# Electron-hole friction and the $T^2$ resistivity of semimetals: comments in the margin

**The result under comment.** A semimetal holds $n$ electrons and $p$ holes per volume. Lattice friction is described by $a=nm_e/\tau_e$ and $b=pm_h/\tau_h$, and friction between the two kinds of carrier by $\eta\propto T^2$. Then

$$\sigma=e^2\,\frac{n^2b+p^2a+\eta(n-p)^2}{ab+\eta(a+b)} .$$

For $n=p$ the resistivity grows as $T^2$ without Umklapp. For $n\neq p$ it saturates.

**Conventions.** $e>0$; electrons carry $-e$ and holes $+e$. Both bands are parabolic and isotropic with positive masses $m_e$, $m_h$, and hole momenta and energies are those of the hole picture. The field $E$ is static, uniform and weak, and no magnetic field acts. The drift velocities $v_e$, $v_h$ are components along $E$ where no vector is marked. The coefficients $a$, $b$, $\eta$ are force per volume and velocity, and all three are positive.

---

## Comment 1. Beside "the mutual force is $-\eta(v_e-v_h)$"

The gap: why does the difference of the drift velocities enter, and why is $\eta$ positive?

**Problem 1.** An electron $\mathbf k$ and a hole $\mathbf k'$ collide and go to $\mathbf k+\mathbf q$ and $\mathbf k'-\mathbf q$. Energy is conserved, no reciprocal lattice vector is added, and each carrier stays in its band. Each band has a drifted Fermi distribution, for electrons

$$f_e(\mathbf k)=\frac{1}{\exp[(\varepsilon_{\mathbf k}-\hbar\mathbf k\cdot\mathbf v_e-\mu_e)/k_BT]+1},$$

and likewise for holes. Find the force per volume on the electrons to first order in the velocities.

**Solution.** Number the states $1=\mathbf k$, $2=\mathbf k'$, $3=\mathbf k+\mathbf q$, $4=\mathbf k'-\mathbf q$. The forward and backward processes carry the occupation factors

$$F=f_1f_2(1-f_3)(1-f_4),\qquad B=f_3f_4(1-f_1)(1-f_2).$$

Let $w$ be the rate coefficient, equal for both directions, and let the labels include spin. Each forward event gives the electrons the momentum $\hbar\mathbf q$. Summing over all events, and relabelling half of the sum by exchanging initial and final states, gives

$$\mathbf G=\frac{1}{2V}\sum_{\mathbf k\mathbf k'\mathbf q}w\,\hbar\mathbf q\,(F-B)\,\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4).$$

For a Fermi function, $f/(1-f)$ is the exponential of minus its argument. In $F/B$ the energies cancel by energy conservation, and each chemical potential cancels because each carrier stays in its band. The drift terms leave

$$\frac FB=\exp\!\left[-\frac{\hbar\mathbf q\cdot(\mathbf v_e-\mathbf v_h)}{k_BT}\right].$$

This answers the first question: a common drift makes $F=B$, and the force vanishes. To first order, $F-B=-F_0\,\hbar\mathbf q\cdot(\mathbf v_e-\mathbf v_h)/k_BT$, where $F_0$ belongs to zero drift. Isotropy replaces $q_iq_j$ by $\delta_{ij}q^2/3$, so

$$\mathbf G=-\eta(\mathbf v_e-\mathbf v_h),\qquad \eta=\frac{1}{6Vk_BT}\sum_{\mathbf k\mathbf k'\mathbf q}w\,(\hbar q)^2F_0\,\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4).$$

No term of the sum is negative, hence $\eta>0$ whenever such collisions occur. The holes receive $-\mathbf G$, since every event conserves momentum.

---

## Comment 2. Beside "$\eta\propto T^2$"

The gap: the formula for $\eta$ has $k_BT$ in the denominator. Where do the powers of $T$ come from?

**Problem 2.** Let $k_BT$ be small against both Fermi energies. Take the four energies as integration variables. The remaining integration over directions, with $w$, $(\hbar q)^2$ and all prefactors, gives a weight $K$. Assume that $K$ is finite, nonzero and constant for energies within several $k_BT$ of the Fermi levels. Find $\eta(T)$.

**Solution.** Measure energies from the Fermi levels in units of $k_BT$. Four differentials give $(k_BT)^4$, the delta function gives $(k_BT)^{-1}$, and the prefactor gives another $(k_BT)^{-1}$. Thus

$$\eta=K\,(k_BT)^2\,I,\qquad I=\int_{-\infty}^{\infty}g(\omega)\,g(-\omega)\,d\omega,$$

where $k_BT\,\omega$ is the energy passed from the hole to the electron and, with $f(x)=1/(e^x+1)$,

$$g(\omega)=\int_{-\infty}^{\infty}f(x)\,[1-f(x+\omega)]\,dx .$$

The identity $f(x)[1-f(x+\omega)]=[f(x)-f(x+\omega)]/(1-e^{-\omega})$ makes this integral elementary, because the area between two Fermi steps displaced by $\omega$ is $\omega$:

$$g(\omega)=\frac{\omega}{1-e^{-\omega}} .$$

Therefore

$$I=\int_{-\infty}^{\infty}\frac{\omega^2}{4\sinh^2(\omega/2)}\,d\omega=2\sum_{j=1}^{\infty}\frac{2}{j^2}=\frac{2\pi^2}{3}.$$

The sum follows from $e^{\omega}/(e^{\omega}-1)^2=\sum_j j\,e^{-j\omega}$ for $\omega>0$. Hence

$$\eta=\frac{2\pi^2}{3}\,K\,(k_BT)^2 .$$

The energy integrals supply three powers of $T$, and the linear response to drift takes one away.

---

## Comment 3. Beside "solving the two force balances"

The gap: the signs, and the route from two velocities to one conductivity.

**Problem 3.** Static defects exert the forces $-av_e$ and $-bv_h$ per volume. Write the steady force balances, solve them and find $\sigma$.

**Solution.** Collisions within one band that conserve momentum add no net force on that band. With Problem 1 the balances are

$$av_e+\eta(v_e-v_h)=-neE,$$
$$bv_h+\eta(v_h-v_e)=+peE.$$

The determinant of this linear system is $D=(a+\eta)(b+\eta)-\eta^2=ab+\eta(a+b)$, and Cramer's rule gives

$$v_e=\frac{eE}{D}\,[-n(b+\eta)+p\eta],\qquad v_h=\frac{eE}{D}\,[p(a+\eta)-n\eta].$$

The current density is $J=e(pv_h-nv_e)$. Its terms in $\eta$ are $p^2-np-np+n^2=(n-p)^2$, so

$$\sigma=\frac JE=e^2\,\frac{n^2b+p^2a+\eta(n-p)^2}{ab+\eta(a+b)} .$$

At $\eta=0$ this reduces to $e^2(n^2/a+p^2/b)=e^2(n\tau_e/m_e+p\tau_h/m_h)$, the sum of two Drude conductivities.

---

## Comment 4. Beside "mutual friction conserves momentum, yet it changes the current"

The gap: which part of the current can mutual friction reach?

**Problem 4.** Replace $v_e$ and $v_h$ by the friction-weighted mean $W=(av_e+bv_h)/(a+b)$ and the relative velocity $u=v_e-v_h$. Show that the conductivity splits into two parallel channels, and that it falls as $\eta$ grows.

**Solution.** Adding the two balances removes $\eta$:

$$(a+b)W=-e(n-p)E .$$

The mean drift is driven by the net charge of the carriers and stopped by the lattice. Next, multiply the electron balance by $b$, the hole balance by $a$, and subtract:

$$[ab+\eta(a+b)]\,u=-eE\,(nb+pa).$$

With the weighted density

$$\bar n=\frac{nb+pa}{a+b}$$

this reads $u=-e\bar nE/[\eta+ab/(a+b)]$. The old velocities are $v_e=W+bu/(a+b)$ and $v_h=W-au/(a+b)$, and the current becomes $J=-e[(n-p)W+\bar nu]$. Inserting $W$ and $u$,

$$\sigma=e^2\left[\frac{(n-p)^2}{a+b}+\frac{\bar n^2}{\eta+ab/(a+b)}\right].$$

The first channel does not contain $\eta$. The second falls as $\eta$ grows, with the slope

$$\frac{\partial\sigma}{\partial\eta}=-e^2\,\frac{(nb+pa)^2}{[ab+\eta(a+b)]^2}<0 .$$

So mutual friction raises the resistivity at any ratio of $n$ to $p$, but it cannot close the first channel.

---

## Comment 5. Beside "for $n=p$ no Umklapp is needed"

The gap: how can collisions that conserve total momentum produce resistance, and where does the heat go?

**Problem 5.** Set $n=p$. Find $\rho(T)$ for temperature-independent $n$, $a$ and $b$. Then let $a$ and $b$ go to zero at a fixed ratio and fixed $\eta>0$, and compare with $n\neq p$.

**Solution.** For $n=p$ the first channel is absent and $\bar n=n$. Hence

$$\rho=\frac{1}{(ne)^2}\left[\eta+\frac{ab}{a+b}\right],$$

a constant plus a term in $T^2$, by Problem 2. The slope of $\rho$ against $T^2$ is $\eta/(neT)^2$ and contains neither $a$ nor $b$.

Momentum conservation is no obstacle, because the field exerts the total force $e(p-n)E=0$. It pulls the two kinds of carrier apart, and their relative velocity carries the current. As $a,b\to0$ at fixed ratio,

$$\rho\to\frac{\eta}{(ne)^2}\quad(n=p),\qquad \rho\to0\quad(n\neq p).$$

In the second case the first channel diverges: the field supplies net momentum and the vanishing lattice friction no longer removes it.

For the heat, multiply each balance by its own velocity and add:

$$JE=av_e^2+bv_h^2+\eta(v_e-v_h)^2 .$$

The last term is the power that the mutual collisions turn into heat of the carriers. The steady state at fixed $T$ presupposes that this heat is passed on.

---

## Comment 6. Beside "for $n\neq p$ the resistivity saturates"

The gap: what do the carriers do on the plateau, and at which friction does it take over?

**Problem 6.** Let $n>p$. Find the start of $\rho$ at small $\eta$, its limit at large $\eta$, the friction at which the holes reverse their drift, and the friction at which $\rho$ is half its limit.

**Solution.** *Start.* Expanding $1/\sigma$ to first order in $\eta$,

$$\rho=\frac{ab}{e^2(n^2b+p^2a)}+\frac{(nb+pa)^2}{e^2(n^2b+p^2a)^2}\,\eta+\dots$$

The rise begins as $T^2$ here too. A $T^2$ law at the lowest temperatures therefore does not prove $n=p$.

*Limit.* For $\eta\to\infty$ the second channel closes and

$$\rho_\infty=\frac{a+b}{e^2(n-p)^2}.$$

Both kinds of carrier then move at the common velocity $W=-e(n-p)E/(a+b)$, and mutual friction has no relative motion left to act on.

*Reversal.* That common velocity points against $E$, so the holes move opposite to the electric force on them. By Problem 3, $v_h$ changes sign at

$$\eta_r=\frac{pa}{n-p}.$$

Above $\eta_r$ the current of the holes subtracts from that of the electrons.

*Half the limit.* $\rho=\rho_\infty/2$ means that the two channels conduct equally:

$$\eta_{1/2}=\frac{(a+b)\,\bar n^2}{(n-p)^2}-\frac{ab}{a+b}.$$

A positive value exists if the resistivity at $\eta=0$ lies below $\rho_\infty/2$.

---

## Comment 7. Beside "application: bismuth below 4 K"

The gap: how do the two cases differ when they are put side by side in numbers?

**Problem 7.** Model two uniform bismuth contact leads at temperatures up to 4 K. Each has one spherical electron pocket and one spherical hole pocket, with spin degeneracy 2. All parameters are assumed:

- masses $m_e=$ 0.05 and $m_h=$ 0.2 free-electron masses;
- $\tau_e=\tau_h=$ 200 ps, set by static defects and independent of temperature;
- compensated lead: $n=p=$ 3 × 10¹⁷ cm⁻³;
- doped lead: $n=$ 3.6 × 10¹⁷ cm⁻³, with $n-p$ balanced by ionised donors that leave the band overlap as in the compensated lead;
- mutual friction at 4 K equal to $n m_e/\tau_m$, with the $n$ of the compensated lead and $\tau_m=$ 100 ps; the same $\eta(T)\propto T^2$ is used for both leads.

Friction from phonons is left out of the model. Find $\rho(T)$ for both leads.

**Solution.** *Holes in the doped lead.* A spherical pocket of density $N$ and mass $m$ has the Fermi energy $\hbar^2(3\pi^2N)^{2/3}/2m$. Both pockets of a lead share one Fermi level, so their Fermi energies add up to the band overlap, here 40.9 meV. With $n_0$ for the density of the compensated lead, equal overlap in both leads requires

$$p=n_0\left[1+\frac{m_h}{m_e}\left(1-\left(\frac{n}{n_0}\right)^{2/3}\right)\right]^{3/2},$$

which gives $p=$ 1.01 × 10¹⁷ cm⁻³ for the doped lead.

*Premise of Problem 2.* The smallest of the four Fermi energies is that of the holes in the doped lead, 3.95 meV. At 4 K the thermal energy is 0.345 meV, less than a tenth of it.

*Friction coefficients.* In units of kg m⁻³ s⁻¹, the compensated lead has $a=$ 68.3 and $b=$ 273. The doped lead has $a=$ 82.0 and $b=$ 91.7. The mutual friction at 4 K is $\eta=$ 137.

*Resistivities.* Problem 5 gives the second column and Problem 4 the third.

| $T$ (K) | compensated, $\rho$ (Ω m) | doped, $\rho$ (Ω m) |
|---|---|---|
| limit 0 | 2.37 × 10⁻⁸ | 2.30 × 10⁻⁸ |
| 1 | 2.74 × 10⁻⁸ | 2.64 × 10⁻⁸ |
| 2 | 3.84 × 10⁻⁸ | 3.49 × 10⁻⁸ |
| 4 | 8.28 × 10⁻⁸ | 5.56 × 10⁻⁸ |

*Compensated lead.* Between the zero-temperature limit and 4 K the resistivity grows by the factor 3.50. The added part quadruples from 2 K to 4 K. Plotted against $T^2$, the resistivity is a straight line of slope 3.70 × 10⁻⁹ Ω m K⁻². Given $n$, this slope yields $\eta$ without knowledge of the defects.

*Doped lead.* From 2 K to 4 K the added part grows by the factor 2.74 instead of 4. The plateau is $\rho_\infty=$ 1.01 × 10⁻⁷ Ω m, and at 4 K the resistivity has reached 55.2 percent of it. Since $\eta\propto T^2$, the frictions of Problem 6 translate into temperatures:

$$T_r=T_4\sqrt{\eta_r/\eta(T_4)},\qquad T_{1/2}=T_4\sqrt{\eta_{1/2}/\eta(T_4)},$$

where $T_4$ is 4 K. The holes reverse at $T_r=$ 1.93 K, and the resistivity passes half its plateau at $T_{1/2}=$ 3.47 K.

How closely does each lead follow the $T^2$ law up to 4 K? The plot shows $\rho$ against $T^2$ for both leads, with the carrier densities fixed at the values above, $\tau_e=\tau_h=$ 200 ps and the same $\eta(T)$. The compensated lead gives a straight line, while the curve of the doped lead flattens below it and is still well short of its plateau $\rho_\infty$ at 4 K.

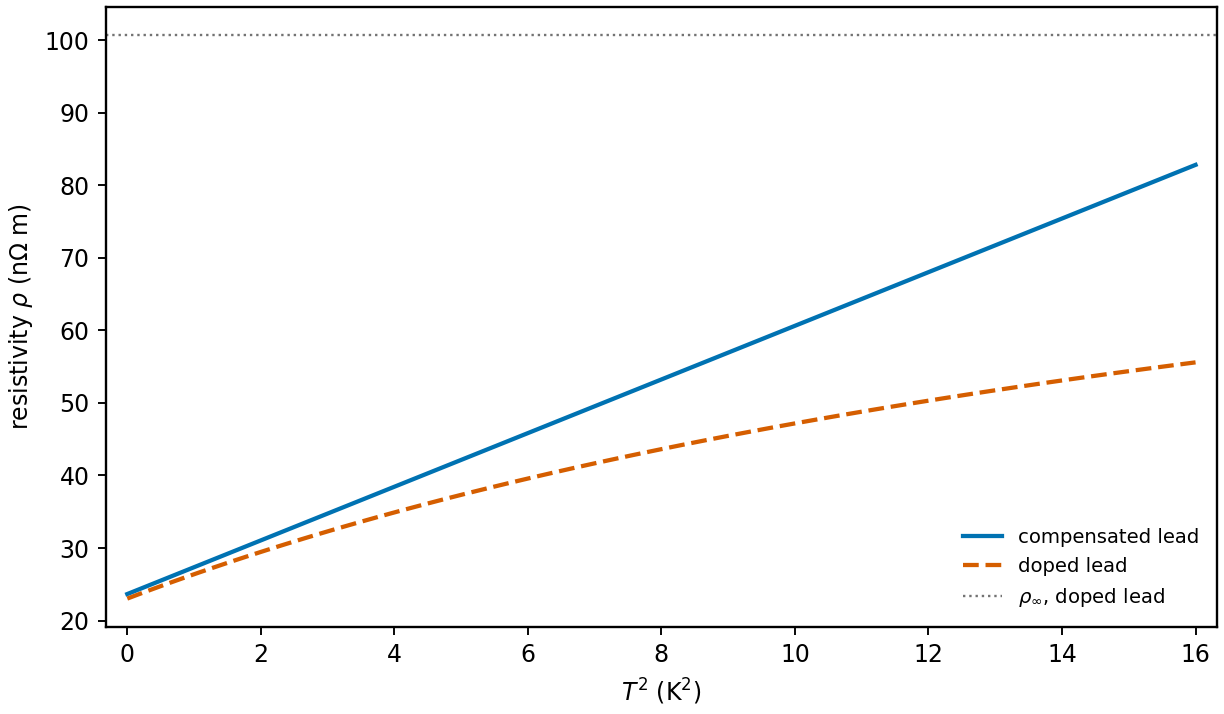

Both leads obey the same force balances and share the same $\eta(T)$. In the compensated lead the relative motion carries the whole current, and its resistivity follows $T^2$ throughout the range. In the doped lead the net charge drives a common drift that mutual friction cannot stop, and the curve bends towards the plateau set by the defects.